# Scaling laws of Rydberg–Rydberg interactions and the blockade radius

**Problem.** Two identical alkali atoms, both in the Rydberg state $nS$, are a distance $R$ apart. Derive how the dipole coupling $C_3$, the pair energy defect $\Delta$, the van der Waals coefficient $C_6$, the crossover distance $R_c$ and the blockade radius $R_b$ depend on the effective quantum number $n^*$. Evaluate them for a rubidium-like model atom with $n$ from 50 to 100.

## Premises and conventions

Atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so energies are in units of $E_h$ and lengths in units of $a_0$.

**P1. Atom.** One valence electron moves around a spherical, infinitely heavy core of fixed size and unit positive charge. Outside the core the potential energy is $-1/r$. The Hamiltonian does not depend on spin, and there is no static external field. The levels are

$$E_{nl}=-\frac{1}{2(n-\delta_l)^2},$$

with quantum defects $\delta_l$ independent of $n$. We write $\nu\equiv n^*=n-\delta_S$ and $d=\delta_S-\delta_P$. Unless stated otherwise, $2d$ is not an integer.

**P2. Geometry.** The nuclei are fixed on the $z$ axis. The electron clouds do not overlap, exchange is omitted, and the interaction is represented by its leading multipole term.

**P3. Large quantum numbers.** We take $\nu\gg1$, use WKB radial functions outside the core, and evaluate radial dipoles to leading order in $1/\nu$.

**P4. Basis.** The state $nS+nS$ is coupled to a finite set of pair states. Their principal quantum numbers differ from $n$ by amounts that stay fixed as $n$ grows.

**P5. Drive.** A laser couples the ground state $|0\rangle$ of each atom resonantly to $|1\rangle=|nS\rangle$. The Rabi frequency $\Omega>0$ is the same for both atoms and is held fixed as $n$ varies. The rotating-wave approximation is made and decay is omitted. In the driven problem the interaction is represented by a shift $U(R)$ of the state $|11\rangle$.

**Signs.** The defect $\Delta$ is the energy of the coupled pair state minus that of $nS+nS$. The van der Waals shift is $U=-C_6/R^6$, so a negative $C_6$ means repulsion.

## Step 1. The dipole–dipole operator

Let $\mathbf r_1$ and $\mathbf r_2$ be the positions of the electrons relative to their own cores, and let $\mathbf R=R\hat{\mathbf z}$ point from core 1 to core 2. The Coulomb energy between the atoms is

$$V=\frac1R-\frac{1}{|\mathbf R+\mathbf r_2|}-\frac{1}{|\mathbf R-\mathbf r_1|}+\frac{1}{|\mathbf R+\mathbf r_2-\mathbf r_1|}.$$

Apply to each term the expansion

$$\frac{1}{|\mathbf R+\mathbf r|}=\frac1R-\frac{z}{R^2}+\frac{3z^2-r^2}{2R^3}+\dots$$

The terms in $1/R$ and $1/R^2$ cancel. In order $1/R^3$ the squares of the single-electron coordinates cancel as well, and the cross terms leave

$$V=\frac{\mathbf r_1\cdot\mathbf r_2-3z_1z_2}{R^3}=\frac{x_1x_2+y_1y_2-2z_1z_2}{R^3}.\tag{1}$$

This operator is odd in the coordinates of each electron. Its expectation value in $nS+nS$ therefore vanishes, and so does every matrix element between two states of type $P+P$. By the dipole selection rule $\Delta l=\pm1$, it couples $S+S$ to $P+P$.

## Step 2. Angular factors and the definition of $C_3$

The level $(n+j)P$ has the effective quantum number $\nu+s$, with the offset $s=j+d$. A *channel* is an unordered pair of levels $(n+j)P$ and $(n+k)P$, with offsets

$$a=j+d,\qquad b=k+d.$$

For normalised reduced radial functions $u(r)$, define the radial dipole

$$\rho_s=\int_0^\infty u_{nS}(r)\,r\,u_{(n+j)P}(r)\,dr.$$

Use the real orbitals $P_x$, $P_y$, $P_z$. The angular functions of $S$ and $P_z$ are $1/\sqrt{4\pi}$ and $\sqrt{3/4\pi}\cos\theta$, so

$$\langle P_z|z|S\rangle=\rho_s\,\frac{\sqrt3}{4\pi}\,2\pi\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta=\frac{\rho_s}{\sqrt3}.$$

The elements for $x$ and $y$ are the same by rotational symmetry. Mixed elements such as $\langle P_x|z|S\rangle$ vanish by reflection symmetry. The part of $V|SS\rangle$ with atom 1 in level $a$ and atom 2 in level $b$ is then

$$\frac{\rho_a\rho_b}{3R^3}\Big(|P_xP_x\rangle+|P_yP_y\rangle-2|P_zP_z\rangle\Big).$$

Its squared norm is $(1+1+4)\rho_a^2\rho_b^2/(9R^6)=2\rho_a^2\rho_b^2/(3R^6)$. If $j\ne k$, interchanging the levels of the two atoms gives a second, orthogonal part with the same norm. Hence $|SS\rangle$ couples to one normalised combination $|\chi\rangle$ of the states of the channel. With a suitable choice of its sign,

$$\langle\chi|V|SS\rangle=\frac{C_3}{R^3},\qquad C_3=\sqrt{\frac{2N}{3}}\;|\rho_a\rho_b|,\tag{2}$$

where $N=2$ for $j\ne k$ and $N=1$ for $j=k$. The states of the channel orthogonal to $|\chi\rangle$ couple neither to $|SS\rangle$, by construction, nor to $|\chi\rangle$, by parity.

## Step 3. The radial dipoles scale as $\nu^2$

Outside the core, the WKB solution that decays beyond the outer turning point $r_+$ is

$$u(r)=\frac{A}{\sqrt{p}}\cos\left(\phi-\frac\pi4\right),\qquad \phi(r)=\int_r^{r_+}p\,dr',$$

$$p(r)=\sqrt{2E+\frac2r-\frac{(l+1/2)^2}{r^2}}.$$

The phase is counted from the outer turning point, so the core enters it through the energy $E$. With $E=-1/(2\nu^2)$ and $r=\nu^2x$,

$$p=\frac1\nu\sqrt{\frac2x-1-\frac{(l+1/2)^2}{\nu^2x^2}}.$$

At fixed $x$ the phase is of order $\nu$ and the centrifugal term under the root is of order $\nu^{-2}$. That term thus changes the phase by an amount of order $1/\nu$, and P3 drops it for both $l=0$ and $l=1$. The turning point becomes $r_+=2\nu^2$.

The core shrinks towards $x=0$ as $\nu$ grows. By the Cauchy–Schwarz inequality, a region $x<\epsilon$ contributes at most $\epsilon\nu^2$ to $|\rho_s|$. Since $\epsilon$ can be taken arbitrarily small, the part of the integral $\rho_s$ that lies inside the core contributes nothing to the coefficient of $\nu^2$.

Parametrise the allowed region by $r=\nu^2(1+\cos\xi)$ with $0\le\xi\le\pi$. Then $p=\nu^{-1}\tan(\xi/2)$ and

$$\frac{|dr|}{p}=\nu^3(1+\cos\xi)\,d\xi,\qquad \tau(r)\equiv\int_r^{r_+}\frac{dr'}{p}=\nu^3(\xi+\sin\xi).$$

In the normalisation integral the rapidly oscillating $\cos^2$ averages to $1/2$. This gives $A^2\pi\nu^3/2=1$, or $A^2=2/(\pi\nu^3)$.

To leading order the $P$ state has the same amplitude $A/\sqrt p$ as the $S$ state, and its energy differs by $s\,dE/d\nu=s/\nu^3$. Because $\partial p/\partial E=1/p$ and $p(r_+)=0$, we have $\partial\phi/\partial E=\tau$. The two phases therefore differ by

$$\phi_P-\phi_S=\frac{s}{\nu^3}\,\tau=s(\xi+\sin\xi).$$

The product of the two cosines is half the cosine of the difference of their arguments plus half the cosine of the sum. The sum is of order $\nu$, so its contribution to $\rho_s/\nu^2$ vanishes for large $\nu$ by the Riemann–Lebesgue lemma. The remaining term is

$$\rho_s=\frac{A^2}{2}\int_0^{r_+} r\cos(\phi_P-\phi_S)\,\frac{dr}{p}.$$

Substituting for $A^2$, $r$ and $dr/p$ gives

$$\rho_s=\nu^2g(s),\qquad g(s)=\frac1\pi\int_0^\pi(1+\cos\xi)^2\cos\big[s(\xi+\sin\xi)\big]\,d\xi.\tag{3}$$

The function $g$ is even and independent of $\nu$, with $g(0)=3/2$. By P1 and P4 the offsets do not change with $n$. For a channel with $g(a)g(b)\ne0$, equation (2) becomes

$$\boxed{C_3=\sqrt{\frac{2N}{3}}\;|g(a)g(b)|\;\nu^4.}\tag{4}$$

## Step 4. The energy defect scales as $\nu^{-3}$

From P1, the defect of the channel is

$$\Delta=\frac{1}{\nu^2}-\frac{1}{2(\nu+a)^2}-\frac{1}{2(\nu+b)^2}.\tag{5}$$

The binomial series gives, for each atom,

$$\frac{1}{2\nu^2}-\frac{1}{2(\nu+a)^2}=\frac{a}{\nu^3}-\frac{3a^2}{2\nu^4}+O(\nu^{-5}).$$

Add the two contributions and put $\sigma=a+b=j+k+2d$, which is nonzero because $2d$ is not an integer:

$$\boxed{\Delta=\frac{\sigma}{\nu^3}\left[1+\frac{\nu_0}{\nu}+O(\nu^{-2})\right],}\qquad \nu_0=-\frac{3(a^2+b^2)}{2\sigma}.\tag{6}$$

Thus $\Delta\propto\nu^{-3}$ for $\nu\gg|\nu_0|$. This power comes from the first derivative of the level energy, multiplied by the net offset $\sigma$.

If instead $d$ is a half-integer, there are channels with $b=-a\ne0$. For these the first-derivative terms cancel, and (5) is a symmetric second difference with the leading term $\Delta=-3a^2/\nu^4$.

## Step 5. Crossover from $R^{-3}$ to $R^{-6}$

Retain one channel. In the basis $|SS\rangle$, $|\chi\rangle$, with the energy measured from that of two separated $nS$ atoms,

$$H_{\rm pair}=\begin{pmatrix}0&C_3/R^3\\ C_3/R^3&\Delta\end{pmatrix}.$$

The eigenvalues satisfy

$$U(U-\Delta)=\frac{C_3^2}{R^6}.\tag{7}$$

The root that tends to zero at large $R$ is

$$U=\frac\Delta2\left[1-\sqrt{1+4\left(\frac{R_c}{R}\right)^6}\right],\qquad R_c\equiv\left(\frac{C_3}{|\Delta|}\right)^{1/3}.\tag{8}$$

By this definition, $R_c$ is the distance at which the coupling equals the magnitude of the defect. For $R\ll R_c$ the second term under the root dominates, and $U\to-\operatorname{sgn}(\Delta)\,C_3/R^3$. For $R\gg R_c$ the expansion $\sqrt{1+4y}=1+2y+\dots$ gives $U\to-C_3^2/(\Delta R^6)$.

Inserting (4) and the leading term of (6) into the definition of $R_c$,

$$\boxed{R_c=\left(\sqrt{\frac{2N}{3}}\,\frac{|g(a)g(b)|}{|\sigma|}\right)^{1/3}\nu^{7/3}.}\tag{9}$$

## Step 6. The van der Waals coefficient

Let $R$ be large compared with $R_c$ for every retained channel. The first-order shift vanishes by Step 1. In second-order perturbation theory the channels contribute additively, so $U=-C_6/R^6$ with

$$C_6=\sum_{\rm channels}\frac{C_3^2}{\Delta}.\tag{10}$$

A channel below $nS+nS$ has $\Delta<0$ and contributes a repulsion. Each numerator scales as $\nu^8$ and each denominator as $\nu^{-3}$. The sum is finite by P4, so the common power can be taken outside:

$$\boxed{C_6=K\nu^{11},}\qquad K=\sum_{\rm channels}\frac{2N}{3}\,\frac{g(a)^2g(b)^2}{\sigma}.\tag{11}$$

We take $K\ne0$, so that (11) is the leading term.

## Step 7. The blockade radius

By P5 each atom is driven by $(\Omega/2)(|1\rangle\langle0|+|0\rangle\langle1|)$, with the laser phase absorbed into its state $|1\rangle$. The Hamiltonian is symmetric under interchange of the atoms. A pair that starts in $|00\rangle$ therefore stays in the space spanned by $|00\rangle$, $|+\rangle=(|01\rangle+|10\rangle)/\sqrt2$ and $|11\rangle$. In this basis

$$H=\begin{pmatrix}0&w&0\\ w&0&w\\ 0&w&U\end{pmatrix},\qquad w=\frac{\Omega}{\sqrt2}.$$

Let the amplitudes be $c_0$, $c_1$, $c_2$. Since $H$ does not depend on time, $\langle H^2\rangle=\|H\psi\|^2$ is conserved. Its initial value is $w^2$, so at all times

$$|wc_1|^2+|w(c_0+c_2)|^2+|wc_1+Uc_2|^2=w^2.$$

Write $Uc_2=(wc_1+Uc_2)-wc_1$ and use the inequality $|X-Y|^2\le2|X|^2+2|Y|^2$:

$$|Uc_2|^2\le2\left(|wc_1+Uc_2|^2+|wc_1|^2\right)\le2w^2=\Omega^2.$$

With $\hbar$ restored, the probability of double excitation obeys $|c_2|^2\le(\hbar\Omega/U)^2$. Define the blockade radius as the distance at which the van der Waals shift has the magnitude $\hbar\Omega$:

$$R_b=\left(\frac{|C_6|}{\hbar\Omega}\right)^{1/6},\qquad |c_2|^2\le\left(\frac{R}{R_b}\right)^{12}.\tag{12}$$

The second relation holds in the van der Waals range. Within that range, the probability of double excitation stays small at all times when $(R/R_b)^{12}\ll1$. Inserting (11), and returning to atomic units,

$$\boxed{R_b=\left(\frac{|K|}{\Omega}\right)^{1/6}\nu^{11/6}.}\tag{13}$$

## Step 8. Range of validity

The powers in (9), (11) and (13) rest on P1–P5, on $\nu\gg1$ and on $\nu\gg|\nu_0|$ for the retained channels. For a channel with $b=-a\ne0$, the defect scales as $\nu^{-4}$, and the same steps give $C_6\propto\nu^{12}$, $R_c\propto\nu^{8/3}$ and $R_b\propto\nu^2$.

P2 requires $R>4\nu^2$, so that the two classically allowed regions of radius $2\nu^2$ are disjoint. By (9), the ratio $R_c/(4\nu^2)$ grows as $\nu^{1/3}$, so the crossover meets this condition at sufficiently large $\nu$.

Equation (12) requires $R_b$ to lie in the van der Waals range. For one channel, $|C_6|=|\Delta|R_c^6$, and hence

$$\frac{R_b}{R_c}=\left(\frac{|\Delta|}{\Omega}\right)^{1/6}.$$

Setting $U=-\operatorname{sgn}(\Delta)\,\Omega$ in (7) gives $\Omega(\Omega+|\Delta|)=C_3^2/R^6$. The unexpanded shift (8) therefore reaches the magnitude $\Omega$ at

$$R=R_b\left(1+\frac{\Omega}{|\Delta|}\right)^{-1/6}.\tag{14}$$

The condition for (12) is thus $\Omega\ll|\Delta|$. At fixed $\Omega$ it limits the quantum number from above, $\nu^3\ll|\sigma|/\Omega$.

## Numerical illustration: rubidium-like $nS+nS$ pairs

Take a model atom with the assumed quantum defects $\delta_S$ = 3.13 and $\delta_P$ = 2.65, driven at $\Omega/2\pi$ = 1 MHz. All results below belong to this model.

The smallest $|\sigma|$ occurs for $j+k=-1$. Retain the channel $nP+(n-1)P$, for which $N=2$, $a$ = 0.48, $b$ = -0.52 and $\sigma$ = -0.04. Quadrature of (3) gives $g(a)$ = 1.134 and $g(b)$ = 1.077. Equations (6) and (11) then give $\nu_0$ = 18.8 and $K$ = −49.8.

The table uses (4) for $C_3$, the unexpanded defect (5), and the definitions (8), (10) and (12). Energies are divided by Planck's constant $h$.

| $n$ | $\nu$ | $C_3/h$ (GHz µm³) | $\Delta/h$ (GHz) | $C_6/h$ (GHz µm⁶) | $R_c$ (µm) | $R_b$ (µm) |
|---|---|---|---|---|---|---|
| 50 | 46.87 | 6.64 | −3.58 | −12.3 | 1.23 | 4.80 |
| 75 | 71.87 | 36.7 | −0.894 | −1510 | 3.45 | 10.7 |
| 100 | 96.87 | 121 | −0.346 | −4.25 × 10⁴ | 7.05 | 18.7 |

The defect is negative in each row, so the interaction is repulsive.

The unexpanded shift (8) is compared with its two limiting forms, $C_3/R^3$ and $-C_6/R^6$, for the retained channel at $n$ = 50, on a logarithmic energy scale. It passes from the first form to the second around $R_c$ = 1.23 µm. With $\Omega/2\pi$ = 1 MHz it falls to $\hbar\Omega$ at $R_b$ = 4.80 µm, well within the van der Waals range.

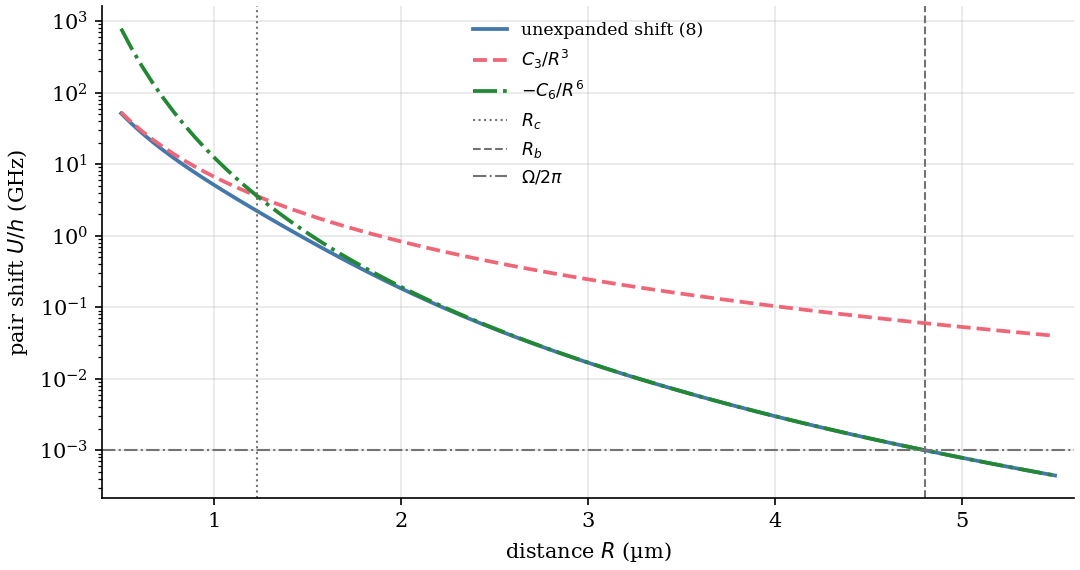

**Conditions.** The ratio $R_c/(4\nu^2)$ rises from 2.64 in the first row to 3.55 in the last, so the classically allowed regions are disjoint at the crossover. The ratio $\hbar\Omega/|\Delta|$ is largest in the last row, where it is 0.0029; there the distance (14) lies 0.048 % below $R_b$. Extending the sum (10) to all ten channels with $-2\le j,k\le1$ changes $C_6$ in the first row by 0.88 %.

**Exponents.** For a quantity $Q$, define the effective exponent $\ln|Q_2/Q_1|/\ln(\nu_2/\nu_1)$, where 1 and 2 denote the first and last rows. For $C_3$ it is 4 by (4). The factor $1+\nu_0/\nu$ in (6) lowers the exponent of $\Delta$ below $-3$ by

$$\eta=\frac{\ln\left[(1+\nu_0/\nu_1)/(1+\nu_0/\nu_2)\right]}{\ln(\nu_2/\nu_1)},$$

which here equals 0.22. This correction carries over to the other quantities through their definitions:

| Quantity | Large-$\nu$ exponent | With the $\nu_0$ term | From the tabulated rows |
|---|---|---|---|
| $\Delta$ | $-3$ | $-3-\eta$ | -3.22 |
| $C_6$ | $11$ | $11+\eta$ | 11.22 |
| $R_c$ | $7/3$ | $(7+\eta)/3$ | 2.41 |
| $R_b$ | $11/6$ | $(11+\eta)/6$ | 1.87 |

Between $n$ = 50 and $n$ = 100 the blockade radius of the model grows from 4.80 µm to 18.7 µm. This is a factor of 3.89, compared with 3.78 from the limiting law $R_b\propto(n^*)^{11/6}$.